# Open-circuit voltage of an oxide cell with an electronic leak

An oxide-ion conductor between two oxygen pressures $p_1>p_2$ develops a voltage. If electrons can also cross the oxide, the open-circuit voltage falls below the Nernst value. For an electronic conductivity proportional to $p^{-1/4}$ and equal to the ionic conductivity at the pressure $P$, the voltage is

$$V=\frac{k_\mathrm{B}T}{e}\ln\frac{P^{1/4}+p_1^{1/4}}{P^{1/4}+p_2^{1/4}} .$$

This page derives the formula twice, once from electrochemical potentials and once from the carrier profile.

## The cell and its conventions

The cell is a flat layer of a model oxide, patterned on Sm-doped CeO₂, at 1000 K. Air touches it at $x=0$ and a CO/CO₂ mixture at $x=L$. Their oxygen partial pressures are $p_1$ and $p_2$. Both faces carry porous electrodes of the same metal.

- The elementary charge $e$ is positive, so an electron has charge $-e$.
- $V$ is the potential of the air electrode minus that of the CO/CO₂ electrode.
- Current densities are electric currents, positive along $+x$.
- $\sigma_i$ and $\sigma_e$ are the ionic and electronic conductivities. Chemical potentials are per particle.
- The electrochemical potential of electrons is $\eta_e=\mu_e-e\phi$, with $\phi$ the electrostatic potential.

Each electrode is in electronic equilibrium with the oxide beside it, so $\eta_e$ is continuous across the contact. In two pieces of the same metal at the same temperature $\mu_e$ is equal, and therefore

$$eV=\eta_e(L)-\eta_e(0). \tag{1}$$

## Where the power −1/4 comes from

An oxygen ion can leave its site as gas, with a doubly positive vacancy and two electrons left behind:

$$\mathrm{O_O^\times}\rightleftharpoons \tfrac12\mathrm{O_2}+\mathrm{V_O^{\bullet\bullet}}+2e' .$$

For dilute defects and an ideal gas, mass action at fixed temperature reads

$$p^{1/2}\,[\mathrm{V_O^{\bullet\bullet}}]\,n^2=K .$$

Each Sm on a Ce site has effective charge $-e$. If the electron density $n$ is small beside $[\mathrm{Sm'_{Ce}}]$, charge neutrality fixes $[\mathrm{V_O^{\bullet\bullet}}]=\tfrac12[\mathrm{Sm'_{Ce}}]$. With the vacancy density constant, $n\propto p^{-1/4}$. For constant mobilities $\sigma_i$ is then constant, and

$$\frac{\sigma_e}{\sigma_i}=\left(\frac{P}{p}\right)^{1/4}. \tag{2}$$

Electrons dominate the conduction at $p<P$, and ions at $p>P$.

## Derivation 1: electrochemical potentials

**Currents.** A species of charge $ze$ carries the current $-(\sigma/ze)\,d\eta/dx$, if each species is driven by its own gradient alone. For oxide ions ($z=-2$) and electrons ($z=-1$),

$$j_i=\frac{\sigma_i}{2e}\frac{d\eta_\mathrm{O}}{dx},\qquad
j_e=\frac{\sigma_e}{e}\frac{d\eta_e}{dx}.$$

**Local equilibrium.** The reaction $\tfrac12\mathrm{O_2}+2e^-\rightleftharpoons\mathrm{O^{2-}}$ gives

$$\eta_\mathrm{O}=\tfrac12\mu_{\mathrm{O_2}}+2\eta_e .$$

Inside the layer this equation defines $\mu_{\mathrm{O_2}}$, and with it a local pressure $p(x)$: that of a gas which would be in equilibrium with the oxide at $x$. The ionic current becomes

$$j_i=\frac{\sigma_i}{e}\left(\frac{d\eta_e}{dx}+\frac14\frac{d\mu_{\mathrm{O_2}}}{dx}\right).$$

**Open circuit.** No net charge flows, so $j_i+j_e=0$. Solving for the electronic gradient gives

$$\frac{d\eta_e}{dx}=-\frac{t_i}{4}\frac{d\mu_{\mathrm{O_2}}}{dx},\qquad
t_i=\frac{\sigma_i}{\sigma_i+\sigma_e}.$$

**Integration.** For an ideal gas $d\mu_{\mathrm{O_2}}=k_\mathrm{B}T\,d\ln p$. The surfaces are in equilibrium with their gases, so the limits are $p_1$ at $x=0$ and $p_2$ at $x=L$. Equation (1) then gives

$$V=\frac{k_\mathrm{B}T}{4e}\int_{\ln p_2}^{\ln p_1}t_i\,d\ln p .$$

The thickness has dropped out. Put $y=p^{1/4}$, so that $d\ln p=4\,dy/y$. From (2),

$$t_i=\frac{1}{1+(P/p)^{1/4}}=\frac{y}{y+P^{1/4}} .$$

The factors 4 and $y$ cancel:

$$V=\frac{k_\mathrm{B}T}{e}\int_{p_2^{1/4}}^{p_1^{1/4}}\frac{dy}{y+P^{1/4}}
=\frac{k_\mathrm{B}T}{e}\ln\frac{P^{1/4}+p_1^{1/4}}{P^{1/4}+p_2^{1/4}} .$$

## Derivation 2: the carrier profile

This route solves for the electric field and the electron density in the steady state. It needs no oxygen pressure inside the layer.

**The field is uniform.** The vacancy density is uniform, so vacancies drift but do not diffuse, and $j_i=\sigma_i\mathcal E$ with $\mathcal E=-d\phi/dx$. In the steady state vacancies accumulate nowhere. If no gas forms inside the oxide, $j_i$ is independent of $x$. Since $\sigma_i$ is constant, $\mathcal E$ is constant too.

**The electron equation.** Electrons drift and diffuse. With the Einstein relation $D_e=u_ek_\mathrm{B}T/e$ and $\sigma_e=enu_e$, where $u_e$ is the electron mobility,

$$j_e=\sigma_e\mathcal E+\frac{k_\mathrm{B}T}{e}\frac{d\sigma_e}{dx}.$$

Setting $j_i+j_e=0$ gives a linear equation with constant coefficients,

$$\frac{k_\mathrm{B}T}{e}\frac{d\sigma_e}{dx}+(\sigma_i+\sigma_e)\mathcal E=0 .$$

Let $s_1$ and $s_2$ be the values of $\sigma_e$ at $x=0$ and $x=L$. The solution is

$$\sigma_i+\sigma_e(x)=(\sigma_i+s_1)\,e^{-e\mathcal Ex/k_\mathrm{B}T}.$$

The condition at $x=L$ fixes the field:

$$\mathcal EL=-\frac{k_\mathrm{B}T}{e}\ln\frac{\sigma_i+s_2}{\sigma_i+s_1}. \tag{3}$$

Because $s_2>s_1$, the field is negative and points towards the air side.

**From the field to the terminals.** The voltmeter compares $\eta_e$, which contains the electron density as well as $\phi$. For dilute electrons $\eta_e=\text{const}+k_\mathrm{B}T\ln n-e\phi$. With $\phi(L)-\phi(0)=-\mathcal EL$, equation (1) becomes

$$V=\frac{k_\mathrm{B}T}{e}\ln\frac{s_2}{s_1}+\mathcal EL . \tag{4}$$

Inserting (3) and collecting the logarithms,

$$V=\frac{k_\mathrm{B}T}{e}\ln\frac{s_2(\sigma_i+s_1)}{s_1(\sigma_i+s_2)}
=\frac{k_\mathrm{B}T}{e}\ln\frac{1+\sigma_i/s_1}{1+\sigma_i/s_2}.$$

Each surface is in equilibrium with its gas, so (2) gives $\sigma_i/s_1=(p_1/P)^{1/4}$ and $\sigma_i/s_2=(p_2/P)^{1/4}$. Multiplying numerator and denominator by $P^{1/4}$ reproduces the formula.

## What the lost voltage does

The first term of (4) is the Nernst voltage, because $s_2/s_1=(p_1/p_2)^{1/4}$:

$$V_\mathrm{N}=\frac{k_\mathrm{B}T}{4e}\ln\frac{p_1}{p_2}.$$

The voltage lost to the leak is therefore

$$V_\mathrm{N}-V=-\mathcal EL=-\frac{j_iL}{\sigma_i}.$$

It is the ohmic drop of the ionic current inside the cell. This current flows although the external circuit is open. Vacancies move towards the air side, oxide ions move towards the CO/CO₂ side, and electrons return towards the air side. The net effect is transport of oxygen from $p_1$ to $p_2$. If both gas reservoirs are closed and finite, and no other process restores their pressures, this transport runs down the oxygen difference that supplies the voltage.

Two limits follow from the formula:

- For $P\to0$ at fixed $p_1$ and $p_2$, $V\to V_\mathrm{N}$.
- For $p_2\to0$ at fixed $P$, $V_\mathrm{N}$ grows without bound, but the formula tends to the finite ceiling
$$V_\mathrm{max}=\frac{k_\mathrm{B}T}{e}\ln\left[1+\left(\frac{p_1}{P}\right)^{1/4}\right].$$

The second limit is a mathematical bound. Since $n\propto p^{-1/4}$, the electron density at the reducing face would eventually violate the premise that $n$ is small beside the Sm density.

## Numbers for the model cell

The oxygen pressure in air is set to 21000 Pa. The CO/CO₂ mixture is adjusted to an oxygen pressure of 10⁻¹⁵ Pa. The crossover pressure of the model oxide is assumed to be $P=$ 10⁻¹³ Pa. The thermal voltage $k_\mathrm{B}T/e$ is 86.2 mV.

The formula gives $V=$ 0.836 V, against a Nernst voltage of 0.958 V. The difference, 0.123 V, drives the internal oxygen current. The ceiling for this $P$ is 0.859 V.

The open-circuit voltage $V$ is compared with the Nernst voltage $V_\mathrm{N}$ as $p_2$ varies, at fixed $T=$ 1000 K, $p_1=$ 21000 Pa and $P=$ 10⁻¹³ Pa. The two nearly coincide while $p_2$ is far above $P$. Well below $P$, $V_\mathrm{N}$ keeps rising as $p_2$ falls, whereas $V$ levels off towards the ceiling.

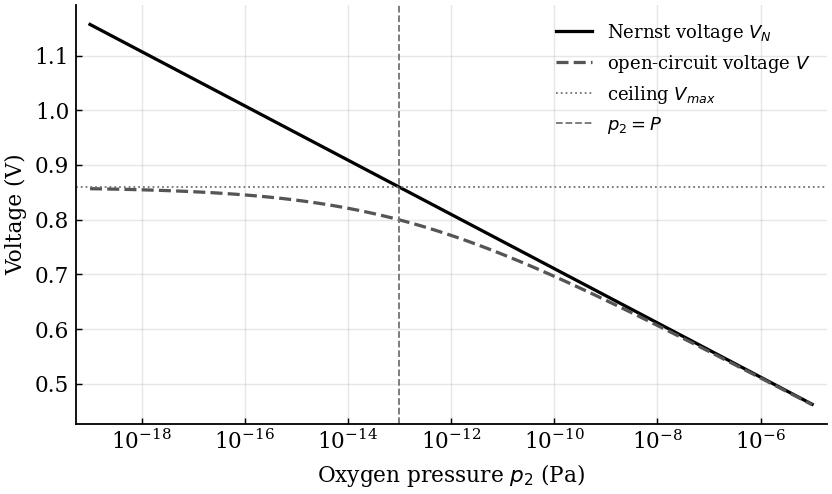

Two less reducing mixtures show how the loss develops. The last column is $t_i$ at the reducing face.

| $p_2$ (Pa) | $V_\mathrm{N}$ (V) | $V$ (V) | $t_i(L)$ |
|---|---|---|---|
| 10⁻⁷ | 0.562 | 0.559 | 0.969 |
| 10⁻¹¹ | 0.760 | 0.736 | 0.760 |
| 10⁻¹⁵ | 0.958 | 0.836 | 0.240 |

The premise on the electron density can be checked within the model. Let $u_v$ be the vacancy mobility. Since $\sigma_i=2e[\mathrm{V_O^{\bullet\bullet}}]u_v=e[\mathrm{Sm'_{Ce}}]u_v$,

$$\frac{n}{[\mathrm{Sm'_{Ce}}]}=\frac{\sigma_e}{\sigma_i}\,\frac{u_v}{u_e}.$$

For an assumed mobility ratio $u_e/u_v=$ 1000, this fraction is 0.00316 at the reducing face in the last row. The profile in derivation 2 rises monotonically towards that face, so the fraction is smaller elsewhere in the layer.

## Reading $P$ from a voltage

The formula can be inverted. With $r=e^{eV/k_\mathrm{B}T}$,

$$P^{1/4}=\frac{p_1^{1/4}-r\,p_2^{1/4}}{r-1}.$$

The right side is positive for $0<V<V_\mathrm{N}$. Suppose a second model layer, between the same gases and at the same temperature, gives a reading of 0.80 V. Its crossover pressure is then $P=$ 7.84 × 10⁻¹³ Pa.

## What each route assumes

**Both routes** assume a uniform temperature, one-dimensional flow, zero net current, no carriers besides oxide ions (equivalently, vacancies) and electrons, and no cross-coupling between their currents. They also assume identical electrode metals, electronic equilibrium at the contacts, surfaces in equilibrium with ideal gases, and the conductivity ratio (2).

**Derivation 1** adds local equilibrium between ions, electrons and neutral oxygen throughout the layer. It needs (2) at every local pressure between $p_2$ and $p_1$. It does not need a steady state: any profile $p(x)$ with the same end values gives the same integral. Nor does it need $\sigma_i$ itself to be constant, because the ratio $\sigma_e/\sigma_i$ alone enters $t_i$.

**Derivation 2** adds a steady state, a uniform vacancy density, constant mobilities, dilute electrons obeying the Einstein relation, and no gas formation inside the oxide. It uses (2) at the two faces alone. In return it supplies the field, the electron profile and the internal oxygen current.